# How a thin overlayer shifts the pseudo-dielectric function

An ellipsometer measures the ratio of two reflection coefficients. If a film-covered wafer is evaluated as though it were bare, the result is a pseudo-dielectric function $\langle\varepsilon\rangle$, which differs from the dielectric function $\varepsilon_s$ of the substrate. For a film of thickness $d$ and dielectric function $\varepsilon_o$ under an ambient $\varepsilon_a=n_a^2$, the shift to first order in $d$ is

$$
\langle\varepsilon\rangle=\varepsilon_s+\frac{4\pi i\,d\,n_a}{\lambda}\,
\frac{\varepsilon_s(\varepsilon_s-\varepsilon_o)(\varepsilon_o-\varepsilon_a)}{\varepsilon_o(\varepsilon_s-\varepsilon_a)}
\sqrt{\frac{\varepsilon_s}{\varepsilon_a}-\sin^2\varphi}. \qquad (1)
$$

Here $\lambda$ is the vacuum wavelength and $\varphi$ the angle of incidence in the ambient. Two derivations follow. The first integrates Maxwell's equations through the film, and the second adds up multiply reflected waves. The result is then applied to an oxide-covered semiconductor.

## Conventions and the quantity measured

Fields vary as $\exp(-i\omega t)$, so an absorbing medium has a positive imaginary part $\varepsilon_2$. All media are nonmagnetic, isotropic and local, and the interfaces are flat and parallel. The ambient is transparent, and $0<\varphi<\pi/2$. The $z$ axis points into the wafer. The film occupies $0<z<d$, and the substrate fills $z>d$.

Lengths are measured in units of $\lambda/2\pi$:

$$
\zeta=\frac{2\pi z}{\lambda},\qquad \tau=\frac{2\pi d}{\lambda},\qquad S=\varepsilon_a\sin^2\varphi,\qquad w_j=\sqrt{\varepsilon_j-S}.
$$

The index $j$ is $a$, $o$ or $s$. The number $w_j$ is the normal component of the wave vector in medium $j$, in units of $2\pi/\lambda$. The root with nonnegative imaginary part is taken, and the positive root if it is real. In particular, $w_a=n_a\cos\varphi$ and $w_s=n_a\sqrt{\varepsilon_s/\varepsilon_a-\sin^2\varphi}$.

For s polarization, $r_s$ is the ratio of reflected to incident electric field $E_y$. For p polarization, $r_p$ is the corresponding ratio of magnetic fields $H_y$. Both are referred to the top surface of the sample, $z=0$. For a bare substrate, continuity of the tangential fields gives

$$
r_s=\frac{w_a-w_s}{w_a+w_s},\qquad
r_p=\frac{w_a/\varepsilon_a-w_s/\varepsilon_s}{w_a/\varepsilon_a+w_s/\varepsilon_s}.
$$

The measured ratio is $\rho=r_p/r_s$. Define

$$
X=\frac{1-\rho}{1+\rho},\qquad M=\frac{S}{w_a}X,\qquad \langle\varepsilon\rangle=S+M^2. \qquad (2)
$$

To see that this recovers a bare substrate, insert the two Fresnel coefficients. The common factors cancel and leave

$$
X=\frac{w_aw_s(\varepsilon_a-\varepsilon_s)}{\varepsilon_sw_a^2-\varepsilon_aw_s^2}.
$$

The denominator is $\varepsilon_s(\varepsilon_a-S)-\varepsilon_a(\varepsilon_s-S)=S(\varepsilon_a-\varepsilon_s)$. Hence $X=w_aw_s/S$, $M=w_s$ and $\langle\varepsilon\rangle=S+w_s^2=\varepsilon_s$.

With a film present, equation (2) is still applied to the measured $\rho$. It then defines $\langle\varepsilon\rangle$. Since $M$ starts from $w_s$, a small change $\delta M$ gives

$$
\delta\langle\varepsilon\rangle=2w_s\,\delta M. \qquad (3)
$$

Both derivations therefore have the same target, the first-order change of $M$.

## Derivation 1: field ratios carried through the film

### Equations for the field ratios

This route follows the ratio of tangential fields from the substrate up to the surface. It does not split the field inside the film into waves.

Every field carries the same factor $\exp(2\pi i\sqrt S\,x/\lambda)$ along the surface. With a prime for $d/d\zeta$, Maxwell's equations become

$$
E_y''+(\varepsilon-S)E_y=0,\qquad
\left(\frac{H_y'}{\varepsilon}\right)'+\left(1-\frac{S}{\varepsilon}\right)H_y=0.
$$

The continuous quantities are $E_y$ and $E_y'$ for s polarization, and $H_y$ and $H_y'/\varepsilon$ for p polarization. The two ratios

$$
u=\frac{E_y'}{iE_y},\qquad v=\frac{H_y'}{i\varepsilon H_y}
$$

are therefore continuous at each interface. Differentiating them and inserting the field equations gives

$$
u'=i(\varepsilon-S-u^2),\qquad
v'=i\left(1-\frac{S}{\varepsilon}-\varepsilon v^2\right). \qquad (4)
$$

In the substrate there is one wave, travelling or decaying away from the surface. The starting values at the bottom of the film are thus $u=w_s$ and $v=w_s/\varepsilon_s$.

### One short step upward

Going from the bottom of the film to its top is a step of $-\tau$. To first order, the right-hand sides of (4) may be evaluated with the starting values and with $\varepsilon=\varepsilon_o$. For s polarization,

$$
\delta u=-i\tau(\varepsilon_o-S-w_s^2)=i\tau(\varepsilon_s-\varepsilon_o).
$$

For p polarization,

$$
\delta v=-i\tau\left(1-\frac{S}{\varepsilon_o}-\frac{\varepsilon_ow_s^2}{\varepsilon_s^2}\right).
$$

Replace the 1 by $(w_s^2+S)/\varepsilon_s$ and collect terms:

$$
\delta v=-i\tau\,\frac{\varepsilon_s-\varepsilon_o}{\varepsilon_s}
\left(\frac{w_s^2}{\varepsilon_s}-\frac{S}{\varepsilon_o}\right).
$$

### From field ratios to the measured quantity

In the ambient, an incident wave and a reflected wave must reproduce the ratios at the surface. This requires

$$
r_s=\frac{w_a-u}{w_a+u},\qquad r_p=\frac{w_a/\varepsilon_a-v}{w_a/\varepsilon_a+v}.
$$

Insert both into (2). Without any approximation,

$$
M=\frac{S(\varepsilon_av-u)}{w_a^2-\varepsilon_auv}. \qquad (5)
$$

For the bare surface the denominator of (5) is

$$
D=w_a^2-\frac{\varepsilon_aw_s^2}{\varepsilon_s}=-\frac{S(\varepsilon_s-\varepsilon_a)}{\varepsilon_s},
$$

and $M=w_s$. The quotient rule then gives

$$
D\,\delta M=S(\varepsilon_a\delta v-\delta u)+w_s\varepsilon_a\left(w_s\delta v+\frac{w_s}{\varepsilon_s}\delta u\right).
$$

Group the terms and use $S+w_s^2=\varepsilon_s$:

$$
D\,\delta M=\varepsilon_a\varepsilon_s\,\delta v+\left(\frac{\varepsilon_aw_s^2}{\varepsilon_s}-S\right)\delta u.
$$

When $\delta u$ and $\delta v$ are inserted, the two terms with $w_s^2$ cancel. What remains is

$$
D\,\delta M=i\tau(\varepsilon_s-\varepsilon_o)\,S\,\frac{\varepsilon_a-\varepsilon_o}{\varepsilon_o}.
$$

Division by $D$ removes $S$ as well:

$$
\delta M=i\tau\,\frac{\varepsilon_s(\varepsilon_s-\varepsilon_o)(\varepsilon_o-\varepsilon_a)}{\varepsilon_o(\varepsilon_s-\varepsilon_a)}. \qquad (6)
$$

Equation (3), with $\tau=2\pi d/\lambda$ and $w_s=n_a\sqrt{\varepsilon_s/\varepsilon_a-\sin^2\varphi}$, turns (6) into (1).

## Derivation 2: multiple reflections

### Summing the waves

This route starts from waves that bounce between the two faces of the film. For either polarization, let $Y_j$ stand for $w_j$ (s) or $w_j/\varepsilon_j$ (p). The reflection coefficient at an interface from medium $i$ to medium $j$ is

$$
r_{ij}=\frac{Y_i-Y_j}{Y_i+Y_j}.
$$

The transmission coefficients into the film and back out have the product $4Y_aY_o/(Y_a+Y_o)^2=1-r_{ao}^2$. One round trip through the film contributes the factor $P=\exp(2i\tau w_o)$. Adding all returning waves gives a geometric series:

$$
r=r_{ao}+(1-r_{ao}^2)\,r_{os}P\sum_{m=0}^{\infty}(-r_{ao}r_{os}P)^m
=\frac{r_{ao}+r_{os}P}{1+r_{ao}r_{os}P}. \qquad (7)
$$

The series converges if $|r_{ao}r_{os}P|<1$.

### Expanding for a thin film

For small $\tau w_o$, $P=1+2i\tau w_o$ to first order. Differentiating (7) with respect to $P$ and dividing by the value at $P=1$ gives the relative change

$$
\Delta=\frac{\delta r}{r}=2i\tau w_o\,
\frac{r_{os}(1-r_{ao}^2)}{(1+r_{ao}r_{os})(r_{ao}+r_{os})}.
$$

Write the interface coefficients in terms of the $Y_j$:

$$
1+r_{ao}r_{os}=\frac{2Y_o(Y_a+Y_s)}{(Y_a+Y_o)(Y_o+Y_s)},\qquad
r_{ao}+r_{os}=\frac{2Y_o(Y_a-Y_s)}{(Y_a+Y_o)(Y_o+Y_s)}.
$$

The sums $Y_a+Y_o$ cancel, and

$$
\Delta=2i\tau w_o\,\frac{Y_a}{Y_o}\,\frac{Y_o^2-Y_s^2}{Y_a^2-Y_s^2}. \qquad (8)
$$

For s polarization, $Y_i^2-Y_j^2=\varepsilon_i-\varepsilon_j$. Thus

$$
\Delta_s=2i\tau w_a\,\frac{\varepsilon_s-\varepsilon_o}{\varepsilon_s-\varepsilon_a}.
$$

For p polarization, $Y_j^2=1/\varepsilon_j-S/\varepsilon_j^2$. Therefore

$$
Y_j^2-Y_s^2=\left(\frac1{\varepsilon_j}-\frac1{\varepsilon_s}\right)B_j,\qquad
B_j=1-S\left(\frac1{\varepsilon_j}+\frac1{\varepsilon_s}\right).
$$

Since $w_o/Y_o=\varepsilon_o$ and $Y_a=w_a/\varepsilon_a$, equation (8) becomes

$$
\Delta_p=2i\tau w_a\,\frac{\varepsilon_s-\varepsilon_o}{\varepsilon_s-\varepsilon_a}\,\frac{B_o}{B_a}.
$$

### From the reflection ratio to the pseudo-dielectric function

The logarithm of $\rho=r_p/r_s$ changes by $\Delta_p-\Delta_s$. With $B_o-B_a=S(1/\varepsilon_a-1/\varepsilon_o)$,

$$
\delta\ln\rho=2i\tau w_a\,\frac{\varepsilon_s-\varepsilon_o}{\varepsilon_s-\varepsilon_a}\,
\frac{S}{B_a}\left(\frac1{\varepsilon_a}-\frac1{\varepsilon_o}\right). \qquad (9)
$$

Next differentiate the definition of $X$:

$$
\frac{dX}{d\ln\rho}=-\frac{2\rho}{(1+\rho)^2}=-\frac{1-X^2}{2}.
$$

At the bare surface $X=w_aw_s/S$, so

$$
1-X^2=\frac{S^2-(\varepsilon_a-S)(\varepsilon_s-S)}{S^2}=-\frac{\varepsilon_a\varepsilon_sB_a}{S^2}.
$$

Because $M=SX/w_a$, its change is

$$
\delta M=\frac{\varepsilon_a\varepsilon_sB_a}{2w_aS}\,\delta\ln\rho.
$$

Insert (9). The factors $w_a$, $S$ and $B_a$ cancel, and equation (6) results again. Equation (3) then gives (1).

## Reading the result

Two limits check the factors $\varepsilon_o-\varepsilon_a$ and $\varepsilon_s-\varepsilon_o$. If $\varepsilon_o=\varepsilon_a$, the "film" is a slab of ambient. It gives $r_s$ and $r_p$ the same phase factor, which cancels in $\rho$. If $\varepsilon_o=\varepsilon_s$, the film is more substrate. The shift vanishes in both cases.

Now let $|\varepsilon_s|$ be large compared with $|\varepsilon_o|$ and $\varepsilon_a$. Equation (1) tends to

$$
\delta\langle\varepsilon\rangle\to\frac{4\pi i\,d}{\lambda}\left(1-\frac{\varepsilon_a}{\varepsilon_o}\right)\varepsilon_s^{3/2}. \qquad (10)
$$

The angle of incidence has dropped out. The relative shift grows as $|\varepsilon_s|^{1/2}$, so a small $d/\lambda$ does not by itself make the correction small. In this limit, the combination that must be small is $(4\pi d/\lambda)\,|1-\varepsilon_a/\varepsilon_o|\,|\varepsilon_s|^{1/2}$.

The three-halves power sets the size of the shift. Its direction depends on the phase of $\varepsilon_s$. Write $\varepsilon_s=|\varepsilon_s|e^{i\theta}$ with $0<\theta<\pi$, and take a transparent film with real $\varepsilon_o>\varepsilon_a$. The imaginary part of (10) is

$$
\delta\langle\varepsilon_2\rangle\to\frac{4\pi d}{\lambda}\left(1-\frac{\varepsilon_a}{\varepsilon_o}\right)|\varepsilon_s|^{3/2}\cos\frac{3\theta}{2}.
$$

It is negative for $\theta>\pi/3$ and positive for $\theta<\pi/3$. The film thus lowers $\langle\varepsilon_2\rangle$ where the substrate absorbs strongly enough to have $\theta>\pi/3$, and raises it where $\theta<\pi/3$.

This gives a rule for comparing wafers. Call the strong interband absorption peak used for the comparison $E_2$, and suppose that $\theta>\pi/3$ there. Among wafers with the same substrate, measured at that photon energy, the one with the highest $\langle\varepsilon_2\rangle$ has the smallest film strength $d(1-\varepsilon_a/\varepsilon_o)$. If the films also share the same $\varepsilon_o$, it has the thinnest film. The rule rests on equation (10), and hence on a transparent film, a large $|\varepsilon_s|$ and a small shift.

## Worked example: an oxide on a model semiconductor

Consider an oxide of thickness 2 nm, measured at 4.25 eV and $\varphi$ = 70°. The vacuum wavelength is 292 nm. The sample is a model system with these assumed parameters:

- The ambient has $\varepsilon_a$ = 1.
- The oxide is transparent, with $\varepsilon_o$ = 2.2.
- The semiconductor has its $E_2$ peak at this photon energy, where $\varepsilon_s$ has real part −10 and imaginary part 45.

The phase of $\varepsilon_s$ is 103°, which is above the threshold of 60.0°. The film should therefore lower $\langle\varepsilon_2\rangle$.

The shift $\delta\langle\varepsilon_2\rangle$ from equation (1) is plotted against the phase $\theta$ of $\varepsilon_s$ for oxide thicknesses of 0.5, 1 and 2 nm, with $|\varepsilon_s|$ = 46.1, $\varepsilon_o$ = 2.2, $\varepsilon_a$ = 1, $\varphi$ = 70° and a photon energy of 4.25 eV held fixed. All three curves change sign at the same phase, close to the threshold of 60.0° from the limiting form (10). At smaller phases a thicker oxide raises $\langle\varepsilon_2\rangle$ more, and at larger phases, including that of the model semiconductor, it lowers $\langle\varepsilon_2\rangle$ more.

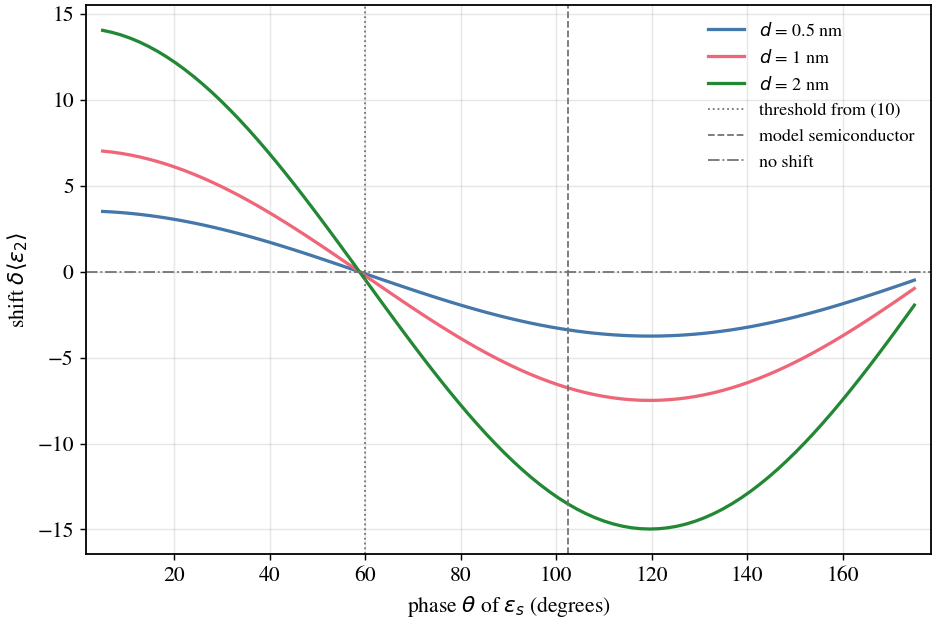

Equation (1) gives a shift with real part −6.09 and imaginary part −13.5. The limiting form (10) gives an imaginary part of −13.2. The table compares equation (1) with the full film formula, which is (7) for each polarization followed by (2).

| Oxide thickness (nm) | $\langle\varepsilon_2\rangle$, equation (1) | $\langle\varepsilon_2\rangle$, full formula |
|---|---|---|
| 0 | 45 | 45 |
| 0.5 | 41.6 | 41.7 |
| 1 | 38.2 | 38.7 |
| 2 | 31.5 | 33.2 |

In the full formula, too, each thicker film in the table has a lower $\langle\varepsilon_2\rangle$. The ranking of these model wafers by peak height therefore agrees with their ranking by oxide thickness.

The absolute thickness needs more care. Here $d/\lambda$ is 0.00686, but the shift from equation (1), divided by $|\varepsilon_s|$, is 0.322. That is more than ten times larger. For the thickest film in the table, equation (1) overstates the drop. An engineer who converted the drop of the full formula into a thickness with equation (1) would obtain 1.74 nm instead of 2 nm. For this film, the full formula should be used to extract the thickness.

### The same film away from the peak

Now measure at 2 eV, where the model semiconductor is assumed to have $\varepsilon_s$ with real part 16 and imaginary part 0.3. Its phase lies below the threshold. With the same oxide, the full formula gives $\langle\varepsilon_2\rangle$ = 1.56, which is above the substrate value.

The peak-height rule is therefore reversed at this photon energy: the oxide makes the semiconductor look more absorbing than it is. A comparison of wafers should state the photon energy and check the phase of $\varepsilon_s$ there.

## What each route assumes

Both routes use the conventions stated at the start: nonmagnetic, isotropic, local media with flat, parallel interfaces, and oblique incidence from a transparent ambient. Both also need $\varepsilon_s\neq\varepsilon_a$, nonzero $\varepsilon_o$ and $\varepsilon_s$, and a film thin enough for terms of order $d^2$ to be dropped.

**Derivation 1** assumes that $u$ and $v$ stay close to their substrate values throughout the film. It does not need a uniform film. If $\varepsilon_o$ varies with depth, the single step becomes an integral over $\zeta$, and (6) is replaced by

$$
\delta M=\frac{i\varepsilon_s}{\varepsilon_s-\varepsilon_a}\int_0^{\tau}
\frac{[\varepsilon_s-\varepsilon_o(\zeta)][\varepsilon_o(\zeta)-\varepsilon_a]}{\varepsilon_o(\zeta)}\,d\zeta .
$$

To first order, the sublayers of a stack therefore add, and their sequence does not matter.

**Derivation 2** assumes a uniform film, because it uses one wave number $w_o$ and one round-trip factor $P$. The waves must add coherently, and the geometric series must converge. The division by $Y_o$ requires $w_o\neq0$. The relative changes $\Delta_s$ and $\Delta_p$ require that neither reflection coefficient of the bare substrate vanishes.

Convergence of the series, $w_o\neq0$ and a nonvanishing bare-substrate $r_p$ are conditions of the second route, not of the result. The factor $B_a$, which vanishes together with the bare-substrate $r_p$, cancels before equation (6) is reached, and the first route never divides by it.